Dear colleague,

The shot noise of your phosphorus-doped silicon wire has two plateaus at zero lattice temperature. The Fano factor is $1/3$ when electrons scatter elastically, and $\sqrt3/4$ when collisions among them set a local temperature and phonons take no heat. Below I derive both, the corrections with which they are approached, and the crossovers that bound them at 100 mK.

## Premises

Take a uniform wire of length $L$ and cross-section $A$ between two large contacts, which hold Fermi distributions at the lattice temperature $T$. Let $q>0$ be the elementary charge, $V>0$ the bias and $x$ the position in units of $L$; a prime means $d/dx$. The contacts at $x=0$ and $x=1$ have electrochemical potentials $qV$ and $0$.

The electrons are degenerate, with $qV$ and $k_BT$ small against the Fermi energy. Their density of states $\nu$ (spin and valleys included) and diffusion constant $D$ are constant. Transport is semiclassical, impurities relax the momentum, and the mean free path obeys $\ell\ll L$. Then $\sigma=q^2\nu D$, $R=L/\sigma A$ and $I=V/R$. By $S_I$ I mean the one-sided, zero-frequency spectral density of the current at fixed $V$, and the Fano factor is $F=S_I/2qI$.

In Boltzmann–Langevin theory each component of the current density has a random source of spectral density $4\sigma\,\delta(\mathbf r-\mathbf r')\int f(1-f)\,dE$, where $f(x,E)$ is the occupation at total energy $E$. At zero frequency the current is the same through every cross-section, and the drift and diffusion part of its fluctuation integrates to zero between the contacts. The fluctuation is therefore $1/L$ times the volume integral of the longitudinal source, so that

$$S_I=\frac4R\int_0^1dx\int f(1-f)\,dE.\tag{1}$$

A Fermi function has $\int f(1-f)\,dE=k_BT$, which gives the Johnson noise $4k_BT/R$ at $V=0$.

I model electron–electron collisions as local, with a constant relaxation time $\tau_{ee}$:

$$f''=\gamma\,(f-f_h),\qquad \gamma=\frac{L^2}{D\tau_{ee}}.\tag{2}$$

Here $f_h$ is the Fermi function whose $\mu(x)$ and $T_e(x)$ reproduce the local particle number and energy of $f$. Up to constants, $\int f\,dE=\mu$ and $\int Ef\,dE=\mu^2/2+\pi^2k_B^2T_e^2/6$. The right side of (2) drops out of both moments. The first gives $\mu=qV(1-x)$, and the second gives the heat balance

$$\frac{\mathcal L}{2}\,(T_e^2)''+V^2=\frac{\Sigma L^2}{\sigma}\,(T_e^6-T^6),\qquad \mathcal L=\frac{\pi^2k_B^2}{3q^2}.\tag{3}$$

On its right I have added an assumed phonon loss $\Sigma(T_e^6-T^6)$ per volume, which I use in the limit $\gamma\to\infty$, where $f=f_h$.

## Dimensional analysis

Measure energies in units of $qV$. Three dimensionless parameters remain:

$$u=\frac{qV}{k_BT},\qquad \gamma=\frac{L^2}{D\tau_{ee}},\qquad \Lambda=\left(\frac{8\Sigma L^{2}V^{4}}{\sigma\mathcal L^3}\right)^{1/6}.$$

They measure the bias, the collisions and the phonon cooling. The cross-section enters (1) through $R$ and cancels from $F$. For $u\to\infty$ and $\Lambda\to0$, with $\gamma$ tending to zero or infinity, no parameter is left. Each plateau is thus a pure number, independent of $L$, $A$ and $\sigma$.

At finite temperature I use $s=S_IR/4k_BT$, the noise in Johnson units. The ratio and the slope of noise against current are then

$$F=2\,\frac{s}{u},\qquad F_d=\frac1{2q}\frac{dS_I}{dI}=2\frac{ds}{du}.$$

## Bias dependence of the elastic wire

For $\gamma=\Lambda=0$, equation (2) gives $f_0=(1-x)f_L+xf_R$, with $f_L$ and $f_R$ the contact distributions. Hence

$$f_0(1-f_0)=(1-x)f_L(1-f_L)+xf_R(1-f_R)+x(1-x)(f_L-f_R)^2.$$

The energy integral of $(f_L-f_R)^2$ is $qV\coth(u/2)-2k_BT$, and $x(1-x)$ averages to $1/6$. Equation (1) becomes

$$s_{\rm el}=\frac23+\frac u6\coth\frac u2.\tag{4}$$

For small $u$, $s_{\rm el}=1+(u/6)^2+O(u^4)$. For large $u$, $s_{\rm el}\simeq u/6+2/3+(u/3)e^{-u}$, so

$$F\simeq\frac13\left(1+\frac4u\right),\qquad F_d\simeq\frac13\left[1-2(u-1)e^{-u}\right].$$

Both tend to **one third**, the ratio as a power and the slope exponentially. The leading shot term $u/6$ equals the Johnson noise at $u=6$.

## Bias dependence of the hot wire

For $\Lambda=0$, equation (3) with $T_e=T$ at both ends gives

$$T_e^2=T^2\left[1+4b^2x(1-x)\right],\qquad b=\frac{\sqrt3\,u}{2\pi}=\frac{V}{2\sqrt{\mathcal L}\,T}.$$

When $\gamma\to\infty$, equation (1) is the Johnson formula with the mean of $T_e$ along the wire. The integral gives

$$s_{\rm hot}=\frac12\left[1+\left(b+\frac1b\right)\arctan b\right].\tag{5}$$

For small $u$, $s_{\rm hot}\simeq1+b^2/3=1+u^2/4\pi^2$. For large $u$, inserting $\arctan b\simeq\pi/2-1/b$ cancels the constant term and leaves $s_{\rm hot}\simeq(\pi/4)(b+1/b)$. Therefore

$$F\simeq\frac{\sqrt3}{4}\left(1+\frac1{b^2}\right),\qquad F_d\simeq\frac{\sqrt3}{4}\left(1-\frac1{b^2}\right).$$

The plateau is **root three over four**, and the leading shot term $\sqrt3\,u/8$ equals the Johnson noise at $u=8/\sqrt3$.

Since $2\pi>6$, the hot wire is the quieter of the two at low bias, although it is the noisier at high bias. Curves (4) and (5) cross at $u_\times=$ 6.88. A reading at that bias cannot tell the two regimes apart.

The Fano factor $F$ and the slope $F_d$ that follow from (4) and (5) are plotted against $u$ for the elastic wire ($\gamma=0$) and the hot wire ($\gamma\to\infty$), both at $\Lambda=0$. In each regime the ratio approaches the plateau from above and the slope from below. The elastic slope settles on $1/3$ at a far lower bias than the elastic ratio, whereas the two hot curves close in on $\sqrt3/4$ at the same rate, as $1/u^2$.

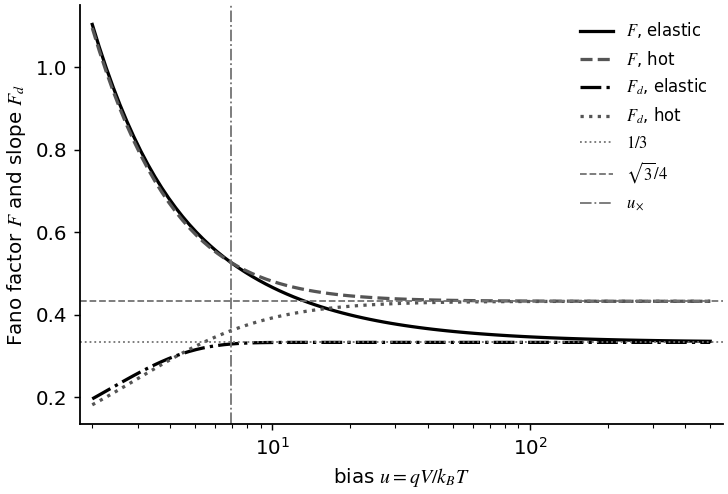

## From one plateau to the other

Set $T=0$ and $\Lambda=0$, with energies in units of $qV$. Equation (3) does not contain $\gamma$, so $f_h$ is the same for every collision rate. It has $\mu=1-x$ and reduced temperature $t=\sqrt{3x(1-x)}/\pi$.

**Small $\gamma$.** Write $f=f_0+\gamma f_1$, with $f_1''=f_0-f_h$ and $f_1=0$ at the contacts. By (1), $F$ changes by $2\gamma\iint(1-2f_0)f_1\,dx\,dE$. Two integrations by parts turn this into $2\gamma\iint G\,(f_0-f_h)\,dx\,dE$, where $G''=1-2f_0$ and $G$ vanishes at both ends. The solutions are $G=x(1-x)/2$ for $E<0$, its negative for $E>1$, and $G=x(1-x)(1-2x)/6$ in between.

The weight of $f_h$ above $E=1$ is $P(x)=t\ln(1+e^{-x/t})$, and that of its holes below $E=0$ is $P(1-x)$. Number conservation makes the integral of $f_0-f_h$ over $0<E<1$ equal to $P(x)-P(1-x)$. Using the symmetry $x\to1-x$, I find

$$F\simeq\frac13+a\gamma,\qquad a=\frac{4}{3}\int_0^1x(1-x)(2-x)\,P(x)\,dx.$$

The integral gives $a=$ 0.0147. I define the crossover $\gamma_c$ as the point where this tangent reaches $\sqrt3/4$, which gives $\gamma_c=$ 6.8.

**Large $\gamma$.** In the interior, (2) gives $f-f_h\simeq f_h''/\gamma$. This expansion stops at a distance $x\sim\gamma^{-1/2}$ from a contact, where $t\sim\gamma^{-1/4}$. Each end layer changes (1) by a term of the order of its width times its temperature, so

$$F=\frac{\sqrt3}{4}+O(\gamma^{-3/4}).$$

The correction thus grows as $L^2$ on the elastic side and falls at least as fast as $L^{-3/2}$ on the hot side.

## Phonon cooling

Now take $T=0$ and $\gamma\to\infty$. Local balance of heating and phonon loss defines $T_\infty=(\sigma V^2/\Sigma L^2)^{1/6}$. With $w=(T_e/T_\infty)^2$ and $\Lambda^2=2(V/T_\infty)^2/\mathcal L$, equations (3) and (1) become

$$w''=\Lambda^2(w^3-1),\qquad F=\frac{2\sqrt6}{\pi\Lambda}\int_0^1\sqrt w\,dx.$$

If $w_0$ is the value at the centre, the first integral is

$$w'^2=2\Lambda^2(w_0-w)\,g,\qquad g=1-\tfrac14\left(w_0^3+w_0^2w+w_0w^2+w^3\right).$$

Substituting $w=w_0\sin^2\phi$ gives the whole crossover, with $0<w_0<1$ as parameter:

$$\Lambda=\sqrt{8w_0}\,J_1,\qquad F=\frac{\sqrt3}{\pi}\frac{J_2}{J_1^2},\qquad J_k=\int_0^{\pi/2}\frac{\sin^k\phi}{\sqrt g}\,d\phi.\tag{6}$$

**Small $\Lambda$.** Here $\Lambda^2\simeq8w_0$ and $g^{-1/2}\simeq1+w_0^3(1+\sin^2\phi+\sin^4\phi+\sin^6\phi)/8$. Integrating term by term gives $F\simeq(\sqrt3/4)(1-c\Lambda^6)$, with

$$c=\frac1{8^4}\left[2\left(1+\frac23+\frac{2\cdot4}{3\cdot5}+\frac{2\cdot4\cdot6}{3\cdot5\cdot7}\right)-\left(1+\frac{3}{4}+\frac{3\cdot5}{4\cdot6}+\frac{3\cdot5\cdot7}{4\cdot6\cdot8}\right)\right].$$

This is $c=$ 5.84 × 10⁻⁴, and the correction scales as $L^{2}V^{4}$.

**Large $\Lambda$.** Now $w_0\to1$, and near a contact $|w'|=\Lambda(1-w)\sqrt{(w^2+2w+3)/2}$. Each cold end removes $\delta/\Lambda$ from the mean of $\sqrt w$, so

$$F\simeq\frac{2\sqrt6}{\pi\Lambda}\left(1-\frac{2\delta}{\Lambda}\right),\qquad \delta=\int_0^1\frac{\sqrt2\,dw}{(1+\sqrt w)\sqrt{w^2+2w+3}},$$

with $\delta=$ 0.430. The leading term falls as $V^{-2/3}L^{-1/3}$. It meets the plateau $\sqrt3/4$ at $\Lambda_c=8\sqrt2/\pi=$ 3.60, which I take as the crossover. On the way down, (6) passes through $F=1/3$ at $\Lambda=$ 3.51.

## Numbers for your wire

I represent the doped silicon by a model with these assumed parameters, and the results are the model's:

- electron density $n=$ 3 × 10²⁰ cm⁻³, in 6 isotropic valleys of mass $m^*=$ 0.3 $m_e$;
- mobility $\mu_e=$ 50 cm²/(V s);
- collision time $\tau_{ee}=$ 1 ns;
- phonon coupling $\Sigma=$ 5 × 10⁸ W m⁻³ K⁻⁶.

With $g_v$ valleys, the free-electron and Drude relations are $k_F=(3\pi^2n/g_v)^{1/3}$, $\ell=\hbar k_F\mu_e/q$, $\sigma=nq\mu_e$ and $D=\hbar k_F\ell/3m^*$. They give a Fermi energy of 165 meV, $\ell=$ 3.75 nm, $k_F\ell=$ 4.3, $\sigma=$ 2.40 × 10⁵ S/m and $D=$ 5.50 cm²/s.

Take a cross-section of 100 nm by 50 nm and two lengths. The short wire, 0.3 µm long, has $R=$ 250 Ω and $\gamma=$ 0.164. The long wire, 10 µm long, has $R=$ 8320 Ω and $\gamma=$ 182. They lie on opposite sides of $\gamma_c$. At 100 mK the crossovers are these:

| Crossover | Condition | Scaling | Value |
|---|---|---|---|
| Johnson to shot noise, elastic | $u=6$ | $V\propto T$ | 51.7 µV |
| Johnson to shot noise, hot | $u=8/\sqrt3$ | $V\propto T$ | 39.8 µV |
| Elastic and hot noise equal | $u=u_\times$ | $V\propto T$ | 59.3 µV |
| Elastic to hot | $\gamma=\gamma_c$ | $L\propto\sqrt{D\tau_{ee}}$ | 1.9 µm |
| Hot to phonon-cooled, long wire | $\Lambda=\Lambda_c$ | $V\propto L^{-1/2}$ | 372 µV |
| Hot window closes | $u=8/\sqrt3$ and $\Lambda=\Lambda_c$ | $L\propto T^{-2}$ | 873 µm |

**For the short wire, use the slope.** With phonons omitted, collisions raise its zero-temperature Fano factor by $a\gamma$, which is 0.72% of one third. By (4), the ratio $F$ comes within 1% of one third at 3.4 mV, whereas the slope $F_d$ does so at 61 µV.

**For the long wire, use the ratio.** In the limit $\gamma\to\infty$ the first-order thermal and phonon corrections add. Since $\Lambda^6\propto V^4$,

$$F\simeq\frac{\sqrt3}{4}\left(1+\frac1{b^2}-c\Lambda^6\right),\qquad F_d\simeq\frac{\sqrt3}{4}\left(1-\frac1{b^2}-5c\Lambda^6\right).$$

They reinforce each other in the slope, but cancel in the ratio at

$$V_*=\left(\frac{\sigma\mathcal L^4T^2}{2c\Sigma L^2}\right)^{1/6}.$$

For the long wire $V_*=$ 156 µV. There each correction to $F$ amounts to 4.0%, a size that scales as $T^{4/3}L^{2/3}$. To this order you should find $S_I=$ 2.6 × 10⁻²⁷ A²/Hz, or a noise temperature $S_IR/4k_B$ of 0.39 K.

If you raise the bias on the same wire to 358 µV, the zero-temperature curve (6) gives $F=1/3$ through phonon cooling. A single reading of one third therefore does not establish elastic transport. The two curves differ in their bias dependence: for an elastic wire without phonon loss ($\gamma=\Lambda=0$), (4) gives the constant slope $F_d\simeq1/3$ at $u\gg1$, while by (6) the Fano factor of the cooled wire goes on falling, asymptotically as $V^{-2/3}$.